Question: Why does my overlay matching slope come out below 1?

I am matching an image-based overlay tool (IBO) against a diffraction-based overlay tool (DBO), which serves as the reference. Both measure the same sites. I plot IBO against DBO and fit a straight line by ordinary least squares. The slope comes out below 1, which looks like a scale error of the IBO tool.

A colleague says that random error in the reference can do this by itself, and that the slope is multiplied by s²/(s² + u²), where s² is the variance of the true overlay across the sites and u² is the error variance of the reference. Where does this factor come from? Does the noise of the IBO tool enter as well? And can I recover the true slope?

Answer

Your colleague's factor follows from the least-squares formula and two moments: the covariance of the two tools' readings and the variance of the reference readings. The noise of the IBO tool scatters the fitted slope but does not shift its large-sample value. The true slope can be recovered if u² is known.

PREMISES AND CONVENTIONS

Overlay is the displacement of the upper pattern relative to the lower one along a fixed axis, positive in the positive direction of that axis. For site i let

tᵢ = true overlay,
xᵢ = tᵢ + eᵢ = DBO reading (the reference),
yᵢ = a + b tᵢ + fᵢ = IBO reading (the tool under test).

Here a is a constant offset and b is the true slope. I assume:

(P1) The triples (tᵢ, eᵢ, fᵢ) are independent from site to site and share one distribution with finite variances.
(P2) Within a site, t, e and f are mutually independent.
(P3) t has mean μ and variance s² > 0; e has mean 0 and variance u²; f has mean 0 and variance v².

E[·] denotes an expected value, and sums run over the n sites.

STEP 1: THE LEAST-SQUARES SLOPE

The fit chooses A and B to minimise

Q = Σ (yᵢ − A − B xᵢ)².

Let x̄ and ȳ be the sample means, and define

Sxx = Σ (xᵢ − x̄)²,
Sxy = Σ (xᵢ − x̄)(yᵢ − ȳ),
Syy = Σ (yᵢ − ȳ)².

Each residual can be written as

yᵢ − A − B xᵢ = (yᵢ − ȳ) − B(xᵢ − x̄) + (ȳ − A − B x̄).

The last bracket is the same for all sites, and the deviations from the means sum to zero. The cross terms with that bracket therefore vanish when the squares are summed:

Q = Syy − 2B Sxy + B² Sxx + n(ȳ − A − B x̄)².

Completing the square in B, for Sxx > 0, gives

Q = Sxx (B − Sxy/Sxx)² + Syy − Sxy²/Sxx + n(ȳ − A − B x̄)².

Both squares that contain A or B can be made zero together, so the minimum lies at

B = Sxy/Sxx,  A = ȳ − B x̄.

STEP 2: LARGE SAMPLES

Expanding the products gives

Sxy/n = (1/n) Σ xᵢyᵢ − x̄ȳ,
Sxx/n = (1/n) Σ xᵢ² − x̄².

By P1 the variances are finite, so E[x²] and E[xy] exist. The strong law of large numbers then applies to each average, and with probability one

Sxy/n → E[xy] − E[x]E[y] = Cov(x, y),
Sxx/n → E[x²] − E[x]² = Var(x).

Since Var(x) ≥ s² > 0, the quotient converges too:

B → Cov(x, y)/Var(x).

STEP 3: THE TWO MOMENTS

Constants drop out of a covariance, so

Cov(x, y) = Cov(t + e, b t + f)
= b Var(t) + Cov(t, f) + b Cov(e, t) + Cov(e, f).

The last three terms are zero by P2. Hence

Cov(x, y) = b s².

In the same way,

Var(x) = Var(t) + 2 Cov(t, e) + Var(e) = s² + u².

The reference error adds to the denominator and contributes nothing to the numerator.

STEP 4: THE RESULT

Dividing the two moments gives

B → λb,  with λ = s²/(s² + u²).

For u > 0, λ lies between 0 and 1, so a nonzero slope is pulled towards zero. The IBO variance v² does not appear in this limit.

The intercept moves as well. Since x̄ → μ and ȳ → a + bμ,

A → a + bμ − λbμ = a + (1 − λ)bμ.

A nonzero mean overlay thus turns part of the lost slope into an apparent offset.

STEP 5: THE EXPECTED SLOPE FOR A FINITE SAMPLE

Steps 1 to 4 give the value to which the slope converges. To obtain its mean and scatter at finite n, add one premise:

(P4) t and e are normally distributed, and n > 3.

Define the part of t that the reference reading does not predict linearly:

r = (t − μ) − λ(x − μ) = (1 − λ)(t − μ) − λe.

Its covariance with x is

Cov(r, x) = (1 − λ)s² − λu² = (u²s² − s²u²)/(s² + u²) = 0.

Since r and x are jointly normal, zero covariance makes them independent. The variance of r is

Var(r) = (1 − λ)²s² + λ²u² = (u⁴s² + s⁴u²)/(s² + u²)² = λu².

Substituting t = μ + λ(x − μ) + r into the IBO model gives

yᵢ = a + bμ + λb(xᵢ − μ) + gᵢ,  gᵢ = b rᵢ + fᵢ.

The gᵢ are independent of all the x values and of each other. They have mean 0 and variance

τ² = b²λu² + v².

Inserting this form of yᵢ into B = Sxy/Sxx yields

B = λb + Σ (xᵢ − x̄)gᵢ / Sxx.

For given x values the last term has mean 0 and variance τ²/Sxx. Under P4, Sxx/(s² + u²) follows a chi-square distribution with n − 1 degrees of freedom, whose reciprocal has mean 1/(n − 3). Averaging over the x values therefore gives

E[B] = λb,
Var(B) = τ²/[(n − 3)(s² + u²)].

With normal t and e, the expected slope equals λb at every n > 3. Adding sites reduces the scatter and leaves the attenuation in place.

STEP 6: RECOVERING THE TRUE SLOPE

Because Var(x) = s² + u², the factor can also be written as

λ = 1 − u²/Var(x).

Var(x) is estimated by Sxx/(n − 1) from the DBO readings themselves. If u² is known separately, dividing B by the estimated λ gives a slope that converges to b.

The attenuation can also be reduced at the source. Suppose each DBO value is the mean of m readings of the site, with independent errors of variance u² each. The error variance of that mean is u²/m, and the same derivation gives

λₘ = s²/(s² + u²/m).

NUMERICAL ILLUSTRATION: IBO REGRESSED ON DBO

Take a model lot with n = 200 sites that satisfies P1 to P4. All the following parameters are assumed:

True slope: b = 1
IBO offset: a = 0
Mean true overlay: μ = 2 nm
Standard deviation of true overlay: s = 1.5 nm
DBO error: u = 0.5 nm
IBO error: v = 0.4 nm

The attenuation factor is

λ = s²/(s² + u²) = 0.900.

The expected fitted slope is λb = 0.900, although the IBO tool of this model has a true slope of 1. Read as a scale error, the fit would charge the IBO tool with a loss of 10 %. The large-sample intercept is (1 − λ)bμ = 0.200 nm, although the true offset is zero.

The standard deviation of the fitted slope is 0.028. The expected shortfall from the true slope is more than three times that scatter.

For the correction, the DBO readings have an expected variance of 2.50 nm². Together with the known u this gives λ = 1 − u²/Var(x) = 0.900, and dividing the expected slope by it returns 1. Averaging m = 4 independent DBO readings per site would instead raise the expected uncorrected slope to 0.973.

The DBO error u of a single reading is varied in the plot of the expected fitted slope, for one reading per site and for the mean of m = 4 readings, with s = 1.5 nm and b = 1 held fixed. Both curves start at the true slope for an error-free reference and fall as u grows, but averaging keeps the slope closer to b.

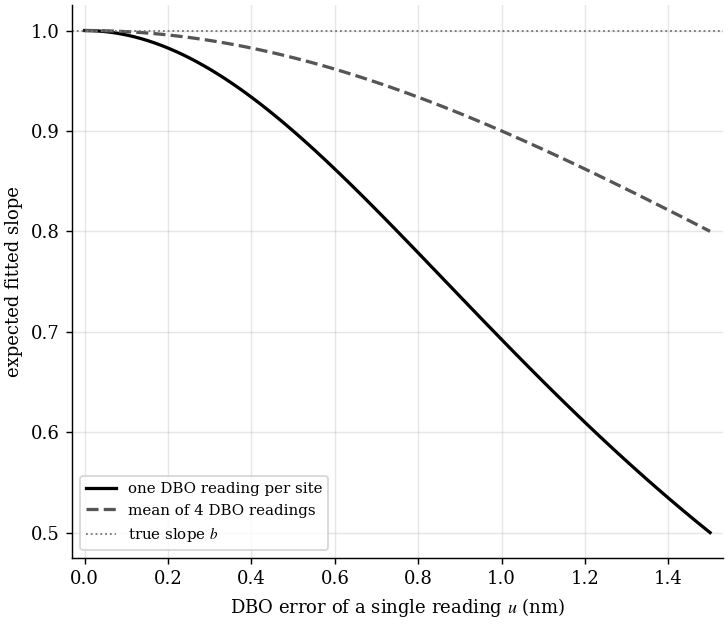

